# Fundamental measure theory for hard disks

## Premises and conventions

We treat identical hard disks of radius $R$ and diameter $\sigma=2R$ in the plane. The number of centres per area is $\rho(\mathbf r)$, the inverse thermal energy is $\beta$, the thermal wavelength is $\Lambda$, and the chemical potential is $\mu$. In an external potential $V$ the equilibrium density minimises the grand potential

$$\beta\Omega[\rho]=\int d^2r\,\rho\left[\ln(\rho\Lambda^2)-1+\beta V-\beta\mu\right]+\mathcal F[\rho],\tag{1}$$

where $\mathcal F$ is $\beta$ times the excess free energy. We construct an approximate $\mathcal F$ from four premises.

1. **Low density.** The leading term of the virial expansion is $\mathcal F_2=-\tfrac12\iint\rho(\mathbf r)\rho(\mathbf r')f(|\mathbf r-\mathbf r'|)\,d^2r\,d^2r'$, with the Mayer bond $f(r)=-\Theta(2R-r)$ and the unit step $\Theta$.
2. **Narrow cavities.** The functional is to give the correct free energy when the centres are confined to one site, or to two sites closer than $2R$.
3. **Local form.** We assume $\mathcal F=\int\Phi\,d^2x$, where $\Phi$ consists of the terms found at low density, each multiplied by a smooth function of the local packing fraction.
4. **Finite rank.** In the last step we keep tensors up to rank two. We retain the second virial coefficient and the one-site limit, and fix the remaining freedom by least squares.

The weighted densities are convolutions,

$$n_a(\mathbf x)=\int d^2r\,\rho(\mathbf r)\,w_a(\mathbf x-\mathbf r).$$

With $\mathbf s=\mathbf x-\mathbf r$, $s=|\mathbf s|$ and the outward normal $\mathbf e=\mathbf s/s$, the weights are:

| Weighted density | Weight | Meaning |
|---|---|---|
| $n_2$ | $w_2=\Theta(R-s)$ | local packing fraction |
| $n_1$ | $w_1=\delta(R-s)$ | perimeter per area |
| $n_0$ | $w_0=w_1/(2\pi R)$ | curvature per area, divided by $2\pi$ |
| $\mathbf n_V$ | $\mathbf e\,w_1$ | first moment of the normals |
| $\mathsf T$ | $\mathbf e\otimes\mathbf e\,w_1$ | second moment of the normals |

In this convention the tensor is not traceless: $\operatorname{tr}\mathsf T=n_1$.

## Step 1: write the Mayer bond with the weights

Take two disks whose centres are a distance $r$ apart, with $0<r<2R$. Their boundary circles cross at two points. At either point the outward normals $\mathbf e$ and $\mathbf e'$ enclose an angle $\varphi$ between $0$ and $\pi$.

The two centres and one crossing point form an isosceles triangle with apex angle $\varphi$. Hence $r=2R\sin(\varphi/2)$, and the base angles are $\alpha=(\pi-\varphi)/2$. Each circle has an arc of angle $2\alpha$ inside the other disk. The lens where the disks overlap is bounded by these two arcs and has two corners of exterior angle $\varphi$. The Gauss–Bonnet theorem for the lens reads $4\alpha+2\varphi=2\pi$, or

$$\frac{2\alpha}{\pi}+\frac{\varphi}{\pi}=1.\tag{2}$$

Both terms can be written as integrals over weights. Let a prime mark the weights of the second disk. The integral $\int w_0w_2'\,d^2x$ is the fraction of the first circle that lies inside the second disk, which is $\alpha/\pi$. Exchanging the disks gives the same value, so these two integrals supply the arc term.

For the corner term, use the distances $s$ and $s'$ from the two centres as coordinates near a crossing point. Their gradients are $\mathbf e$ and $\mathbf e'$, so $d^2x=ds\,ds'/\sin\varphi$. For any kernel $K(\varphi)$ the two crossing points together give

$$\int d^2x\,w_1w_1'\,K(\varphi)=\frac{2K(\varphi)}{\sin\varphi}.\tag{3}$$

Dividing by $2\pi$ yields the corner term $\varphi/\pi$ if $K/\sin\varphi=\varphi$. Therefore

$$-f(r)=\int d^2x\left[w_0w_2'+w_2w_0'+\frac{w_1w_1'\,K(\varphi)}{2\pi}\right],\qquad K(\varphi)=\varphi\sin\varphi.\tag{4}$$

For $r>2R$ the weights of the two disks do not overlap, and both sides vanish. Inserting (4) into premise 1 gives

$$\mathcal F_2=\int d^2x\left[n_0n_2+\frac{M}{4\pi}\right],\qquad M(\mathbf x)=\iint d^2r\,d^2r'\,\rho(\mathbf r)\rho(\mathbf r')\,w_1w_1'\,K(\varphi).\tag{5}$$

The first term is a product of weighted densities. The second still couples the two centres through the angle between their normals.

## Step 2: expand the kernel in tensors

Expand $K$ in a cosine series on $[0,\pi]$. For an integer $k\ge1$, integration by parts gives

$$\int_0^\pi\varphi\sin k\varphi\,d\varphi=\frac{\pi(-1)^{k+1}}{k}.$$

The case $k=1$ shows that the mean of $K$ is 1. For the other coefficients use $2\sin\varphi\cos m\varphi=\sin(m+1)\varphi-\sin(m-1)\varphi$. The coefficient of $\cos\varphi$ is then $-1/2$, and for $m\ge2$ that of $\cos m\varphi$ is $(-1)^m\left[1/(m+1)-1/(m-1)\right]$. Thus

$$\varphi\sin\varphi=1-\frac12\cos\varphi-2\sum_{m=2}^\infty\frac{(-1)^m}{m^2-1}\cos m\varphi.\tag{6}$$

Each $\cos m\varphi$ is a polynomial of degree $m$ in $\cos\varphi=\mathbf e\cdot\mathbf e'$. The power $(\mathbf e\cdot\mathbf e')^k$ is the full contraction of $k$ factors $\mathbf e$ with $k$ factors $\mathbf e'$, so its double integral in (5) factorises into two weighted densities of rank $k$. The lowest powers contribute to $M$ as follows:

$$1\to n_1^2,\qquad\cos\varphi\to\mathbf n_V\cdot\mathbf n_V,\qquad\cos^2\varphi\to\operatorname{tr}\mathsf T^2.\tag{7}$$

No coefficient in (6) vanishes. The kernel is therefore not a polynomial in $\cos\varphi$, and the Mayer bond requires tensors of every rank.

## Step 3: fix the density dependence with cavities

Premise 3 turns (5) into

$$\Phi=n_0\,A(n_2)+\frac{M}{4\pi}\,B(n_2),\tag{8}$$

with two functions $A$ and $B$ to be found from premise 2.

### The free energy of a cavity

Let $V$ confine the centres to a region in which any two points are closer than $2R$. The region holds no disk or one disk. Its grand partition function is $\Xi=1+Z$, with $Z=\Lambda^{-2}\int e^{\beta\mu-\beta V}d^2r$, and the mean occupation is $N=Z/\Xi<1$. It follows that

$$\beta\Omega=-\ln\Xi=\ln(1-N),\qquad\rho\Lambda^2=(1-N)\,e^{\beta\mu-\beta V}.$$

With this density the integral in (1) equals $N[\ln(1-N)-1]$. Subtracting it from $\beta\Omega$ leaves

$$\mathcal F=g(N),\qquad g(N)=N+(1-N)\ln(1-N).\tag{9}$$

The shape of the cavity has dropped out. We will need $g(0)=0$, $g'(N)=-\ln(1-N)$ and $g''(N)=1/(1-N)$.

### One site

Let $\rho$ be a smooth peak of weight $N$ and width $\epsilon\to0$. Then $n_2$ falls from $N$ to zero across a ring of radius $R$ and of width of order $\epsilon$. Differentiating the step weight gives $\nabla n_2=-\mathbf n_V$. At a point of the ring all contributing normals are radial up to angles of order $\epsilon/R$. To leading order, therefore, $n_1=-\partial n_2/\partial s$, where $s$ is the distance from the site. With $d^2x=2\pi R\,ds$ the first term of (8) integrates to $\int_0^NA(u)\,du$.

In the second term $n_1$ is of order $1/\epsilon$, and the ring has an area of order $\epsilon$. A kernel with $K(0)\ne0$ would give a contribution proportional to $K(0)/\epsilon$, which diverges. A kernel that vanishes as $\varphi^2$, as $\varphi\sin\varphi$ does, supplies a further factor of order $\epsilon^2$, and the contribution tends to zero. Comparison with (9) gives $\int_0^NA\,du=g(N)$, so

$$A(n_2)=g'(n_2)=-\ln(1-n_2).$$

### Two sites

Now take two narrow peaks of weights $N_1$ and $N_2$ at a separation $0<r<2R$. The required result is $g(N_1+N_2)$. Define

$$\Delta=g(N_1+N_2)-g(N_1)-g(N_2).$$

On the fraction $1-\alpha/\pi$ of the first circle that lies outside the second disk, $n_2$ changes between $0$ and $N_1$. On the remaining fraction it changes between $N_2$ and $N_1+N_2$. This circle contributes

$$\left(1-\frac\alpha\pi\right)g(N_1)+\frac\alpha\pi\left[g(N_1+N_2)-g(N_2)\right]=g(N_1)+\frac\alpha\pi\Delta$$

to the first term of (8). The second circle contributes the same expression with the labels exchanged.

In $M$, the terms in which both centres belong to the same peak drop out as they did for one site. Two equal cross terms remain, and each is concentrated at the two crossing points. There $n_2=u+v$, where $u$ and $v$ are the contributions of the two peaks. By the change of coordinates used for (3), the product of their perimeter densities with $d^2x$ becomes $du\,dv/\sin\varphi$. The four equal pieces and the prefactor $1/(4\pi)$ give

$$\mathcal F=g(N_1)+g(N_2)+\frac{2\alpha}{\pi}\Delta+\frac{K(\varphi)}{\pi\sin\varphi}\int_0^{N_1}\!du\int_0^{N_2}\!dv\,B(u+v).\tag{10}$$

For $K=\varphi\sin\varphi$ the last prefactor is $\varphi/\pi$. By (2), the total equals $g(N_1+N_2)$ precisely when the double integral equals $\Delta$. Differentiating this condition with respect to $N_1$ and $N_2$ gives $B=g''$, and integrating $g''$ twice returns $\Delta$. Hence

$$\Phi=-n_0\ln(1-n_2)+\frac{M}{4\pi(1-n_2)}.\tag{11}$$

Expanded to second order in the density, (11) returns (5). With the full kernel it satisfies premises 1 to 3.

## Step 4: reduce the kernel to rank two

Following premise 4, replace $K$ by

$$K_2(\varphi)=b_0+b_1\cos\varphi+b_2\cos2\varphi.$$

**Second virial coefficient.** In a uniform fluid the angle $\varphi$ is uniformly distributed, so $M=b_0n_1^2$ with $n_1=2\pi R\rho$. With the packing fraction $\eta=\pi R^2\rho$, the integrand of (5) is $(1+b_0)\rho\eta$. Premise 1 requires $\tfrac12\rho^2\,4\pi R^2=2\rho\eta$. Therefore $b_0=1$.

**One-site limit.** Step 3 showed that a finite result needs $K_2(0)=0$, which means $b_1+b_2=-1$. Simply cutting off the series (6) would give $b_1=-1/2$ and $b_2=-2/3$. That kernel equals $-1/6$ at $\varphi=0$, and the free energy of a narrowing peak would tend to $-\infty$. The coefficients have to be adjusted.

**Least squares.** We minimise $\int_0^\pi(K_2-K)^2d\varphi$ under these two constraints, choosing a uniform weight in $\varphi$. Because the cosines are orthogonal, the part that depends on the free coefficients is

$$\frac\pi2\left[\left(b_1+\frac12\right)^2+\left(b_2+\frac23\right)^2\right].$$

The constraint fixes the sum of the two round brackets at $1/6$. A sum of two squares with a fixed sum of the bases is smallest when the bases are equal, so each bracket is $1/12$. This gives $b_1=-5/12$ and $b_2=-7/12$. With $\cos2\varphi=2\cos^2\varphi-1$,

$$K_2=\frac{19}{12}-\frac5{12}\cos\varphi-\frac76\cos^2\varphi=\frac{(1-\cos\varphi)(19+14\cos\varphi)}{12}.\tag{12}$$

The factorised form shows that $K_2$ vanishes as $\varphi^2$, as the one-site limit requires. Applying (7) to (12) and inserting the result into (11) gives the functional:

$$\boxed{\;\Phi=-n_0\ln(1-n_2)+\frac{\frac{19}{12}n_1^2-\frac5{12}\,\mathbf n_V\cdot\mathbf n_V-\frac76\operatorname{tr}\mathsf T^2}{4\pi(1-n_2)}\;}\tag{13}$$

From here on, $M$ denotes the numerator in (13). The result applies to disks of one size and to profiles with $n_2<1$, and it rests on the assumptions made in premises 3 and 4.

The kernel is plotted against the angle $\varphi$ between the normals in three forms: the full $\varphi\sin\varphi$, the constrained fit $K_2$ of (12), and the series (6) cut off after $\cos2\varphi$. At $\varphi=0$ the cut-off series is negative, whereas $K_2$ vanishes together with the full kernel, as the one-site limit requires. Both rank-two forms deviate most at $\varphi=\pi$, where the disks just touch: they stay at $5/6$ while the full kernel falls to zero.

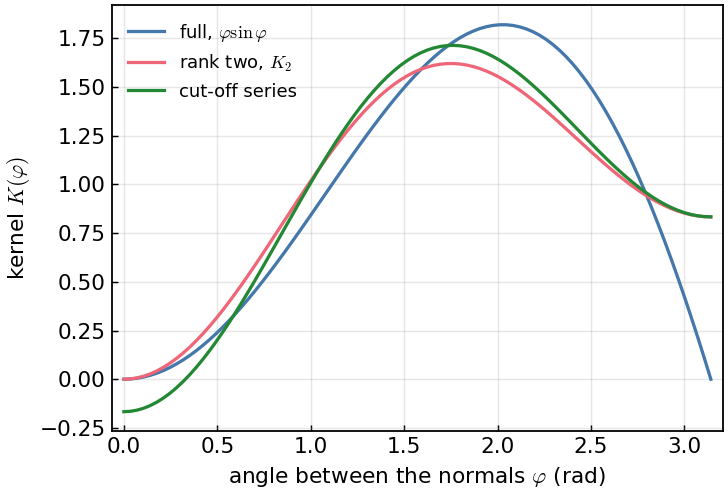

### What the reduction changes

Putting $K_2$ into (4) gives the bond that (13) contains. For $r<2R$ it is

$$-f_2(r)=1-\frac\varphi\pi+\frac{K_2(\varphi)}{\pi\sin\varphi}.$$

Since $K_2(\pi)=5/6$, this bond diverges as $r\to2R$. The divergence is integrable: the area element is $2\pi r\,dr=2\pi R^2\sin\varphi\,d\varphi$, and the integral of $-f_2$ is $4\pi R^2$, the same as that of $-f$. By (10), the two-site free energy now differs from $g(N_1+N_2)$ by $(K_2/\sin\varphi-\varphi)\,\Delta/\pi$.

## Step 5: the uniform fluid

At constant density $\rho_b$, with $\eta=\pi R^2\rho_b$, the weighted densities are $n_0=\rho_b$, $n_1=2\pi R\rho_b$, $n_2=\eta$ and $\mathbf n_V=0$. The tensor $\mathsf T$ is $n_1/2$ times the unit matrix, so $\operatorname{tr}\mathsf T^2=n_1^2/2$ and $M=(19/12-7/12)\,n_1^2=n_1^2$. Equation (13) becomes

$$\Phi_b=\rho_b\left[-\ln(1-\eta)+\frac{\eta}{1-\eta}\right].$$

Its derivative is $\beta$ times the excess chemical potential,

$$\psi_b=\frac{d\Phi_b}{d\rho_b}=-\ln(1-\eta)+\frac{\eta(3-2\eta)}{(1-\eta)^2}.\tag{14}$$

The pressure $P$, a force per length, follows from $\beta P=\rho_b+\rho_b\psi_b-\Phi_b$:

$$\beta P=\rho_b\left[1+\frac{\eta}{1-\eta}+\frac{\eta}{(1-\eta)^2}\right]=\frac{\rho_b}{(1-\eta)^2}.\tag{15}$$

This is the scaled-particle equation of state for hard disks.

## Step 6: disks at a hard line

Place a hard line at $z=-R$, so that the centres are confined to $z>0$, and let $y$ run along the line. We consider bounded profiles $\rho(z)$ that keep $n_2<1$ and tend to a uniform fluid of density $\rho_b$ at large $z$. Reflection symmetry in $y$ leaves one vector component, $n_V$ along $z$, and the diagonal tensor components $T_{zz}$ and $T_{yy}$.

Let $a$ run over the three scalar densities and these three components, and write $\Phi_a=\partial\Phi/\partial n_a$. The chain rule gives

$$\psi(z)\equiv\frac{\delta\mathcal F}{\delta\rho}=\sum_a\int d^2s\,\Phi_a(z+s_z)\,w_a(\mathbf s).\tag{16}$$

We take $\psi$ to be continuous with an integrable derivative, and define $J=\int\rho\,(d\psi/dz)\,dz$. Insert (16) and shift the integration variable by $s_z$. The weight then acts on $\rho$ and produces $n_a$:

$$J=\sum_a\int_{-\infty}^{\infty}n_a\frac{d\Phi_a}{dz}\,dz=\left[\sum_an_a\Phi_a-\Phi\right]_{z=-\infty}^{z=\infty}.$$

The second equality uses $d\Phi/dz=\sum_a\Phi_a\,dn_a/dz$. Behind the line all weighted densities vanish, and so does the bracket. In the bulk each $n_a$ is proportional to $\rho_b$, so the bracket is $\rho_b\psi_b-\Phi_b$. Thus

$$J=\beta P-\rho_b\tag{17}$$

for every profile of this class, whether or not it is in equilibrium.

The equilibrium profile makes (1) stationary, which for $z>0$ means $\rho(z)=\rho_b\,e^{\psi_b-\psi(z)}$. Differentiation gives $d\rho/dz=-\rho\,d\psi/dz$. Integrating from the contact position $z=0^+$ to infinity gives $\rho_b-\rho(0^+)=-J$. With (17) we obtain the contact theorem,

$$\rho(0^+)=\rho_b+J=\beta P=\frac{\rho_b}{(1-\eta)^2}.\tag{18}$$

## Numerical illustration: contact density against pressure

By (17), all profiles with the same bulk density give the same $J$. We can therefore compute the equilibrium contact density from the inhomogeneous functional by evaluating $J$ on the step profile $\rho_b\Theta(z)$. For that profile $J=\rho_b[\psi_b-\psi_{\rm step}(0)]$, so

$$\rho(0^+)=\rho_b\left[1+\psi_b-\psi_{\rm step}(0)\right].\tag{19}$$

By (16), $\psi_{\rm step}(0)$ involves the weighted densities between $z=-R$ and $z=R$. Write $z=-R\cos t$ with $0\le t\le\pi$. The disks whose boundaries pass through such a point have normals within an angle $t$ of the negative $z$ direction. Integrating over that arc, and over the corresponding circular segment for $n_2$, gives

$$n_0=\frac{\rho_bt}{\pi},\qquad n_1=2R\rho_bt,\qquad n_2=R^2\rho_b(t-\sin t\cos t),$$

$$n_V=-2R\rho_b\sin t,\qquad T_{zz}=R\rho_b(t+\sin t\cos t),\qquad T_{yy}=R\rho_b(t-\sin t\cos t).$$

For a disk centred at $z=0$, the boundary points at height $-R\cos t$ have $e_z=-\cos t$ and a total line element $2R\,dt$. The strip of the disk at that height has the area $2R^2\sin^2t\,dt$. With $D=1-n_2$, equations (13) and (16) give

$$\begin{aligned}\psi_{\rm step}(0)=\int_0^\pi dt\,\Big\{&-\frac{\ln D}{\pi}+2R^2\sin^2t\left[\frac{n_0}{D}+\frac{M}{4\pi D^2}\right]\\&+\frac{R}{\pi D}\left[\frac{19}{12}n_1+\frac5{12}n_V\cos t-\frac76\left(T_{zz}\cos^2t+T_{yy}\sin^2t\right)\right]\Big\},\end{aligned}\tag{20}$$

where $M=\frac{19}{12}n_1^2-\frac5{12}n_V^2-\frac76(T_{zz}^2+T_{yy}^2)$.

The table lists the contact density from (19), with (20) integrated numerically, next to the pressure from the bulk equation (15).

| $\eta$ | $\rho_b\sigma^2$ | $\psi_b$ | $\psi_{\rm step}(0)$ | $\rho(0^+)\sigma^2$ from (19) | $\beta P\sigma^2$ from (15) |
|---|---|---|---|---|---|
| 0.1 | 0.1273 | 0.4510 | 0.2165 | 0.1572 | 0.1572 |
| 0.3 | 0.3820 | 1.826 | 0.7852 | 0.7795 | 0.7795 |
| 0.5 | 0.6366 | 4.693 | 1.693 | 2.546 | 2.546 |
| 0.6 | 0.7639 | 7.666 | 2.416 | 4.775 | 4.775 |

The last two columns agree, as (18) requires. The derivation of (18) did not use the values of $b_1$ and $b_2$, so the agreement checks the consistency of the functional with its own equation of state and is independent of the least-squares choice.

For disks of diameter 1 nm at 300 K and $\eta$ = 0.6, the bulk density is 0.764 nm$^{-2}$. The contact density is 4.77 nm$^{-2}$, which is 6.25 times the bulk value. Multiplied by the thermal energy, it gives a force per length on the line of 0.0198 N/m, equal to the bulk pressure.